Electrostatic scaling length of a double-gated WSe₂ monolayer

The scaling length λ measures how far the potential of a source or drain contact reaches into a gated channel. A chain with a single free node shows the competition between contacts and gates. Doubling the chain shows how the exponential dependence on channel length arises, and refining it gives the continuum law:

d²φ/dx² = (φ − φ_g)/λ², λ = √(ε_ch t_ch t_ox / (N ε_ox)), N = 1 or 2 gates.

Premises and conventions

The channel runs along x from the source at x = 0 to the drain at x = L. Its thickness is t_ch and its in-plane relative permittivity is ε_ch. Each gate is separated from it by an insulator of thickness t_ox and relative permittivity ε_ox. Four premises define the model:

1. The channel carries neither mobile nor fixed charge. This is the off state.
2. The potential φ is uniform across the channel thickness.
3. The field in the insulator points straight at the gate.
4. All gates present the same potential φ_g to the insulator. For N = 1, no flux leaves through the ungated face.

We write u = φ − φ_g. An electron has potential energy −eφ with e > 0, so, with the source and gates held fixed, a rise of u by ΔV lowers the electron barrier by eΔV.

From Gauss's law to a chain

Cut the channel into slices of length a and width W, and give each slice one node with potential u_j. Two capacitances describe the flux out of a slice:

to each neighbouring node: C_l = ε₀ ε_ch W t_ch / a
to all gates together: C_v = N ε₀ ε_ox W a / t_ox

The slice holds no charge, so the total flux out of it is zero:

C_l (2u_j − u_{j−1} − u_{j+1}) + C_v u_j = 0.

Dividing by C_l gives

u_{j+1} − 2u_j + u_{j−1} = r u_j, r = C_v/C_l = a²/λ².

Here λ² = a² C_l/C_v = ε_ch t_ch t_ox/(N ε_ox). The slice length and the width both cancel, so even the coarsest chain contains the λ of the continuum law.

The smallest model: one free node

Fix the source node at u_S and the drain node at u_D, with one free node between them. The channel length is L = 2a, and the node equation gives at once

u_mid = (u_S + u_D)/(2 + r).

Define the transfer factor T as the change of u_mid per change of u_D. For this chain T₁ = 1/(2 + r). A drain bias V_D, applied with the source and gates held fixed, lowers the mid-channel barrier by e V_D T.

The free node is a capacitive divider. The two contacts pull on it with C_l each, and the gates pull with C_v. Stronger gate coupling raises r and lowers T.

Twice the length: three free nodes

Keep a and take L = 4a. The outer free nodes obey

u₁ = (u_S + u₂)/(2 + r), u₃ = (u₂ + u_D)/(2 + r).

Insert both into (2 + r)u₂ = u₁ + u₃:

u₂ [(2 + r)² − 2] = u_S + u_D.

Hence T₃ = 1/[(2 + r)² − 2]. In terms of the inverse factor G = 1/T, this is a doubling rule:

G(2L) = G(L)² − 2.

When G is large, the 2 is small beside G². Each doubling of L then squares G, so ln G doubles with L. This is exponential suppression.

The rule has a closed solution. Set 2 + r = 2 cosh(a/Λ), which defines a decay length Λ of the chain. Since 2 cosh 2θ = (2 cosh θ)² − 2, both chains obey

T = 1/[2 cosh(L/2Λ)].

The same formula holds for any even number of slices, because the node equation is solved by

u_j = [u_S sinh((L − ja)/Λ) + u_D sinh(ja/Λ)] / sinh(L/Λ).

Comparison with the continuum law

The definition of Λ can be rewritten as 2 sinh(a/2Λ) = a/λ. Since sinh y > y for y > 0, Λ is longer than λ. For small a,

Λ = λ [1 + a²/(24λ²) + …],

so Λ → λ as a → 0. In the same limit the node equation becomes d²u/dx² = u/λ², with the solution

u(x) = [u_S sinh((L − x)/λ) + u_D sinh(x/λ)] / sinh(L/λ).

At x = L/2 this gives

T = 1/[2 cosh(L/2λ)] = exp(−L/2λ) / [1 + exp(−L/λ)].

For L much longer than λ, T approaches exp(−L/2λ). The factor 2 in the exponent comes from the distance between the drain and mid-channel, which is L/2. The continuum T obeys the same doubling rule as the chain. The two differ in the decay length alone.

Mid-channel and barrier top should be kept apart. For u_S = u_D > 0 they coincide by symmetry, and du/dx = 0 there. A small extra drain bias moves the top sideways, but this shift changes its height in second order. The first-order lowering of the barrier top is therefore also e V_D T. At larger bias the top moves towards the source, and T describes the mid-channel point.

Numbers for WSe₂ between two hBN layers

The 2H cell of WSe₂ holds two layers along c, so we model the monolayer as a slab of thickness c/2. With c = 12.96 Å at 300 K (compiled value, arXiv:1605.07067), t_ch = 0.648 nm. The other inputs are:

- assumed in-plane permittivity of the channel: ε_ch = 15
- assumed permittivity of the hBN, taken as isotropic: ε_ox = 3.5
- hBN thickness on each side: t_ox = 2 nm
- assumed slice length of the chain: a = 2 nm

The results below belong to this model device. For two gates, λ = 1.67 nm. With one gate it would be √2 times longer, 2.36 nm. The double-gated chain has r = 1.44 and Λ = 1.76 nm.

Transfer factor T at three channel lengths:

L = 4 nm, 1 free node: chain 0.291, continuum 0.276, exp(−L/2λ) = 0.301
L = 8 nm, 3 free nodes: chain 0.102, continuum 0.0900, exp(−L/2λ) = 0.0907
L = 16 nm, 7 free nodes: chain 0.0106, continuum 0.00822, exp(−L/2λ) = 0.00823

The third chain value follows from the second by the doubling rule. The chain lies above the continuum in each line because Λ > λ.

For a drain bias of 0.1 V, the one-node chain gives a mid-channel barrier lowering of 29.1 meV. The three-node chain gives 10.2 meV.

What premise 3 costs

Premise 3 drops the field that runs along the hBN. To restore it, treat the channel as a thin sheet at y = 0 with gates at y = ±t_ox, and solve Laplace's equation in the hBN. A mode that decays along x with length ℓ, equals exp(−x/ℓ) on the sheet and vanishes at the gates is

u = exp(−x/ℓ) sin((t_ox − |y|)/ℓ) / sin(t_ox/ℓ).

Gauss's law on the sheet balances the lateral flux against the flux into both hBN layers:

ε_ch t_ch/ℓ² = (2ε_ox/ℓ) cot(t_ox/ℓ).

With z = t_ox/ℓ this becomes

z tan z = t_ox²/λ².

The left side rises from 0 to infinity for z between 0 and π/2, so there is one root in that interval. It is the smallest positive root and gives the longest decay length of this family of modes. For small z, tan z → z and ℓ → λ, which recovers the scaling length. The next term gives

ℓ² = λ² + t_ox²/3 + …

The simple formula therefore needs t_ox²/3 to be small compared with λ². Since tan z > z in this interval, ℓ is longer than λ: field lines through the hBN carry the drain potential further into the channel.

For the model device, the root gives ℓ = 2.05 nm, against λ = 1.67 nm. The two-term estimate √(λ² + t_ox²/3) gives 2.03 nm.

How far does λ fall short of ℓ as the hBN gets thicker? The plot shows both lengths and the two-term estimate against t_ox for the double-gated channel, with ε_ch = 15, ε_ox = 3.5 and t_ch = 0.648 nm held fixed. The three curves draw together for thin hBN; towards thick hBN λ drops well below ℓ, while the two-term estimate stays much closer to it.

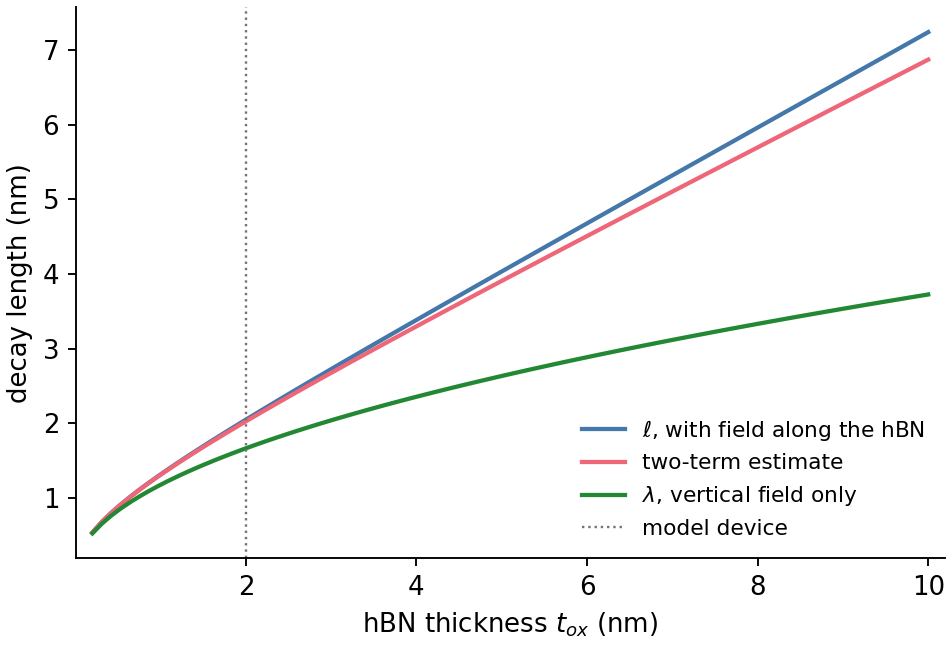

Along x this mode obeys d²u/dx² = u/ℓ². If the contacts impose its profile across the stack, the mid-channel formula holds with ℓ in place of λ. At L = 8 nm, T then becomes 0.139 instead of 0.0900, a factor of 1.55.

Using the result

To find the channel length for a required T < 1/2, invert the mid-channel formula:

L = 2λ arccosh(1/(2T)).

For T = 0.05, the vertical-field model gives L = 9.98 nm. Replacing λ by ℓ gives 12.3 nm.

A calculation for a new stack takes three steps:

1. Compute λ from the permittivities, the thicknesses and the number of gates.
2. Compare t_ox²/3 with λ². If it is not small and the stack is a symmetric double gate, solve z tan z = t_ox²/λ² and use ℓ = t_ox/z.
3. Insert the decay length into T = 1/[2 cosh(L/2λ)], with ℓ in place of λ where step 2 calls for it. Multiply by e V_D to get the mid-channel barrier lowering.